\section*{Heat accumulation in a train of short pulses}

\textbf{Model and conventions.} A solid fills \(z>0\). Heat is released in the plane \(z=0\), uniformly over the face, and flows into the solid alone. The sides are insulated, so the flow is one-dimensional. The conductivity \(k\) and the heat capacity per volume \(C\) are constants. Write
\begin{equation}
D=\frac{k}{C},\qquad b=\sqrt{kC}=C\sqrt{D}
\end{equation}
for the diffusivity and the effusivity. \(\Theta\) is the temperature rise above the uniform initial temperature. Each pulse delivers a constant heat flux \(q\) for a time \(t_p\). Pulses start at \(0,T_r,2T_r,\dots\), and
\begin{equation}
\delta=\frac{t_p}{T_r}<1 .
\end{equation}
The residual rise \(\Theta_N\) is the rise of the face at \(t=NT_r\), after \(N\) pulses and just before the next one.

\subsection*{Problem 1: instantaneous release}

Heat \(Q\) per area is released at \(z=0\), \(t=0\). Find the rise of the face.

\textbf{Solution.} Take
\begin{equation}
\Theta(z,t)=\frac{Q}{C\sqrt{\pi Dt}}\,e^{-z^2/4Dt}.
\end{equation}
\begin{itemize}
\item It satisfies \(\partial_t\Theta=D\,\partial_z^2\Theta\).
\item Its slope vanishes at \(z=0\) for \(t>0\), so no heat leaves through the face.
\item Its heat content is \(C\int_0^\infty\Theta\,dz=Q\).
\item For \(t\to0\) it vanishes at every \(z>0\), so all heat starts at the face.
\end{itemize}
It is therefore the required solution. At \(z=0\), per unit of released heat,
\begin{equation}
K(t)=\frac{1}{b\sqrt{\pi t}} .
\end{equation}

\subsection*{Problem 2: one pulse}

Find the peak rise \(\Delta T_p\) of the face and the rise after the pulse.

\textbf{Solution.} The heat equation is linear, so contributions \(q\,ds\,K(t-s)\) add. During the pulse
\begin{equation}
\Theta(t)=\frac{q}{b\sqrt\pi}\int_0^t\frac{ds}{\sqrt{t-s}}=\frac{2q}{b}\sqrt{\frac{t}{\pi}},\qquad 0\le t\le t_p .
\end{equation}
This grows until \(t_p\). For \(t>t_p\) the integral stops at \(s=t_p\):
\begin{equation}
\Theta(t)=\Delta T_p\left[\sqrt{\frac{t}{t_p}}-\sqrt{\frac{t}{t_p}-1}\,\right],\qquad
\Delta T_p=\frac{2q}{b}\sqrt{\frac{t_p}{\pi}} .
\end{equation}
The bracket equals \(1/(\sqrt{x}+\sqrt{x-1})\) with \(x=t/t_p\). It falls as \(x\) grows, so \(\Delta T_p\) is the peak.

\subsection*{Problem 3: the train as a sum}

Write \(\Theta_N\) as a sum and extract its leading part for small \(\delta\), with a bound on the rest.

\textbf{Solution.} At \(t=NT_r\) the pulses started \(mT_r\) ago, with \(m=1,\dots,N\). Hence
\begin{equation}
\frac{\Theta_N}{\Delta T_p}=\sum_{m=1}^{N}\left[\sqrt{x_m}-\sqrt{x_m-1}\,\right],\qquad x_m=\frac{m}{\delta}>1 .
\end{equation}
Subtract \(1/(2\sqrt{x})\) from one term:
\begin{equation}
\sqrt{x}-\sqrt{x-1}-\frac{1}{2\sqrt{x}}
=\frac{1}{2\sqrt{x}\,\bigl(\sqrt{x}+\sqrt{x-1}\bigr)^2} .
\end{equation}
The right side is positive. It is less than \(\tfrac12x^{-3/2}\), because the squared bracket exceeds \(x\). Put \(x=m/\delta\) and sum:
\begin{equation}
\Theta_N=\Delta T_p\sqrt{\delta}\left[\frac12\sum_{m=1}^{N}\frac{1}{\sqrt m}+u_N\right],\qquad
0<u_N<\frac{\delta}{2}\,\zeta\!\left(\tfrac32\right).
\end{equation}
Here \(\zeta(\tfrac32)=\sum_{m\ge1}m^{-3/2}\) is finite, so \(u_N\to0\) for \(\delta\to0\), uniformly in \(N\).

\subsection*{Problem 4: many pulses}

Evaluate the sum for large \(N\), including its constant term.

\textbf{Solution.} Write \(m^{-1/2}=N^{-1/2}+\tfrac12\int_m^N x^{-3/2}dx\) and sum over \(m\). With \(\lfloor x\rfloor=x-\{x\}\), where \(\{x\}\) is the fractional part,
\begin{equation}
\sum_{m=1}^{N}\frac1{\sqrt m}
=\sqrt N+\frac12\int_1^N\frac{\lfloor x\rfloor}{x^{3/2}}\,dx
=2\sqrt N-1-\frac12\int_1^N\frac{\{x\}}{x^{3/2}}\,dx .
\end{equation}
The same summation by parts gives, for \(\mathrm{Re}\,s>1\),
\begin{equation}
\zeta(s)=\frac{s}{s-1}-s\int_1^\infty\frac{\{x\}}{x^{s+1}}\,dx .
\end{equation}
The integral converges and is analytic for \(\mathrm{Re}\,s>0\). The formula therefore continues \(\zeta\) to that half-plane, apart from the pole at \(s=1\). At \(s=\tfrac12\),
\begin{equation}
\zeta\!\left(\tfrac12\right)=-1-\frac12\int_1^\infty\frac{\{x\}}{x^{3/2}}\,dx .
\end{equation}
Insert this into the sum:
\begin{equation}
\sum_{m=1}^{N}\frac1{\sqrt m}=2\sqrt N+\zeta\!\left(\tfrac12\right)+r_N,\qquad
r_N=\frac12\int_N^\infty\frac{\{x\}}{x^{3/2}}\,dx .
\end{equation}
Clearly \(r_N>0\). On each interval between integers, \(\{x\}-\tfrac12\) is odd about the midpoint while \(x^{-3/2}\) falls. Replacing \(\{x\}\) by \(\tfrac12\) thus increases the integral, and \(r_N<1/(2\sqrt N)\).

With Problem 3 this gives
\begin{equation}
\Theta_N=\Delta T_p\sqrt{\frac{t_p}{T_r}}\left[\sqrt N+\tfrac12\zeta\!\left(\tfrac12\right)+\varepsilon_N\right],\qquad
0<\varepsilon_N<\frac{1}{4\sqrt N}+\frac{\delta}{2}\,\zeta\!\left(\tfrac32\right).
\end{equation}
Numerically \(\tfrac12\zeta(\tfrac12)=-\)0.730. For \(N\to\infty\) and \(\delta\to0\) the term \(\varepsilon_N\) vanishes, which leaves
\begin{equation}
\Theta_N\simeq\Delta T_p\sqrt{\frac{t_p}{T_r}}\left[\sqrt N-0.730\right].
\end{equation}

\textbf{Meaning of the two terms.} A steady flux equal to the mean, \(q\delta\), would raise the face after a time \(NT_r\) by
\begin{equation}
\frac{2q\delta}{b}\sqrt{\frac{NT_r}{\pi}}=\Delta T_p\sqrt{\delta N} .
\end{equation}
This is the \(\sqrt N\) term. The constant is the offset that arises because the heat comes in pulses and the face is read at the end of a period.

\subsection*{Problem 5: a heat sink at finite depth}

The back face \(z=L\) is now held at the initial temperature. Bound the change in \(\Theta_N\), and find a ceiling for \(\Theta_N\) at any \(N\).

\textbf{Solution.} Place image sources at \(z=2nL\), for all integers \(n\), with signs \((-1)^n\). They cancel in pairs at \(z=L\) and leave zero slope at \(z=0\). The response of the face becomes
\begin{equation}
K_L(t)=K(t)\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2L^2/Dt}\right].
\end{equation}
The sum alternates with falling terms and starts with a negative one. The sink therefore lowers \(K\) by a fraction between 0 and \(2e^{-L^2/Dt}\). At \(t=NT_r\) no heat is older than \(NT_r\), so the residual rise \(\Theta_N^{(L)}\) with the sink obeys
\begin{equation}
(1-\eta)\,\Theta_N<\Theta_N^{(L)}<\Theta_N,\qquad \eta=2e^{-L^2/(DNT_r)} .
\end{equation}
The \(\sqrt N\) law thus holds while \(NT_r\ll L^2/D\).

For the ceiling, expand the same response in the modes \(\cos[(n+\tfrac12)\pi z/L]\), which meet both boundary conditions:
\begin{equation}
K_L(t)=\frac{2}{CL}\sum_{n=0}^{\infty}e^{-(n+1/2)^2\pi^2Dt/L^2} .
\end{equation}
Every term is positive and falls with time. Since \(\sum_{n\ge0}(n+\tfrac12)^{-2}=\pi^2/2\),
\begin{equation}
\int_0^\infty K_L\,dt=\frac{2L}{\pi^2k}\,\frac{\pi^2}{2}=\frac{L}{k} .
\end{equation}
The pulse that started \(mT_r\) ago contributes \(q\int K_L\,dt\) over ages from \(mT_r-t_p\) to \(mT_r\). This window is the last part of a period. Because \(K_L\) falls, its mean over the window is below its mean over the whole period. Summing over \(m\),
\begin{equation}
\Theta_N^{(L)}<\frac{q\delta L}{k}\qquad\text{for every }N .
\end{equation}
With a sink the growth as \(\sqrt N\) must end.

\subsection*{Problem 6: a pulsed photodiode}

A model semiconductor photodiode receives light pulses of 10 ns at 2 MHz, so the period is 500 ns. The burst has 400 pulses. Assumed model parameters:
\begin{itemize}
\item heat flux during a pulse \(q=\) 1000 W/mm\(^2\), released at the front face;
\item conductivity \(k=\) 70 W/(m\,K);
\item heat capacity \(C=\) 1.5 J/(cm\(^3\)\,K);
\item chip thickness \(L=\) 0.25 mm, with an ideal heat sink at the back.
\end{itemize}
Find (a) the single-pulse peak, (b) the residual rise after the burst, (c) the effect of the sink, (d) the number of pulses after which the residual rise exceeds the single-pulse peak.

\textbf{Solution.}

(a) Problem 2 is written for the half-space. The sink can lower the response alone, by a fraction below \(2e^{-L^2/Dt}\). The half-space peak is
\begin{equation}
\Delta T_p=\frac{2q}{\sqrt{kC}}\sqrt{\frac{t_p}{\pi}}=11.01\ \mathrm{K}.
\end{equation}

(b) The duty factor is \(\delta=\) 0.020. The large-\(N\) formula gives
\begin{equation}
\Theta_N\simeq\Delta T_p\sqrt{\delta}\left[\sqrt N-0.730\right]=30.01\ \mathrm{K}.
\end{equation}
The direct sum of Problem 3 gives 30.04 K. The bound on \(\varepsilon_N\) allows an excess over the formula of up to 0.06 K, and the direct sum lies within it. The residual rise exceeds the peak of a single pulse, although the heat is on for a fraction \(\delta\) of the time.

(c) The diffusion time to the sink is \(L^2/D=\) 1.34 ms, and the burst lasts \(NT_r=\) 0.200 ms. The fraction lost to the sink is below \(\eta=\) 0.247\,\%. Together with the bound on \(\varepsilon_N\), the residual rise with the sink lies between 29.93 K and 30.07 K. For a longer train it stays below the ceiling \(q\delta L/k=\) 71.4 K.

The passage from the \(\sqrt N\) law to the ceiling is plotted as the residual rise against \(N\), from the large-\(N\) formula for the half-space and from the mode sum of Problem 5 with the sink. The pulse length 10 ns, the period 500 ns, the flux, the material constants and the thickness 0.25 mm are held fixed. The two curves nearly coincide for short trains and separate as \(NT_r\) approaches \(L^2/D\), after which the rise with the sink levels off just below the ceiling.

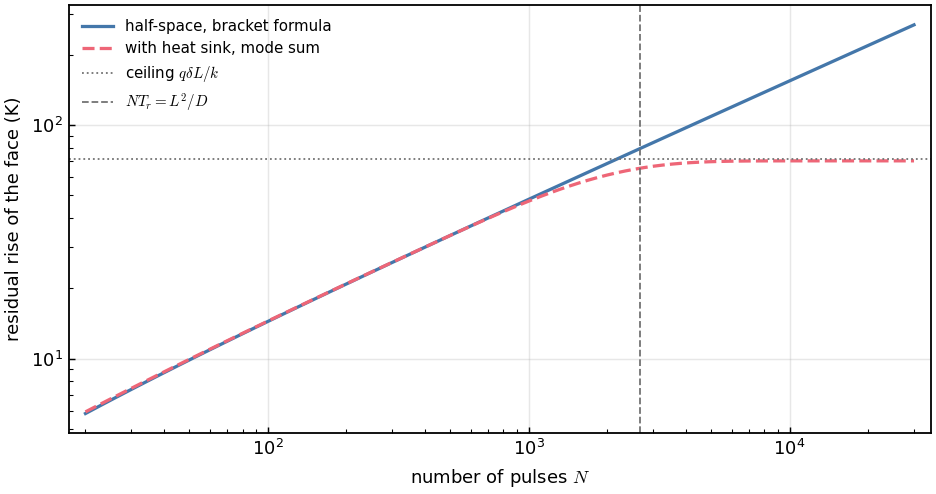

The heat left by the burst keeps decaying at the face during the next pulse. The peak of that pulse is therefore below \(\Theta_N+\Delta T_p\), hence below 41.1 K.

(d) Set the bracket formula equal to \(\Delta T_p\):
\begin{equation}
N_*=\left[\sqrt{\frac{T_r}{t_p}}-\tfrac12\zeta\!\left(\tfrac12\right)\right]^2=60.9 .
\end{equation}
The next integer is 61. The direct half-space sum confirms it: the residual rise is below \(\Delta T_p\) one pulse earlier and above it after this number of pulses. The flux \(q\) and the constants \(k\) and \(C\) cancel from \(N_*\), which depends on the duty factor alone.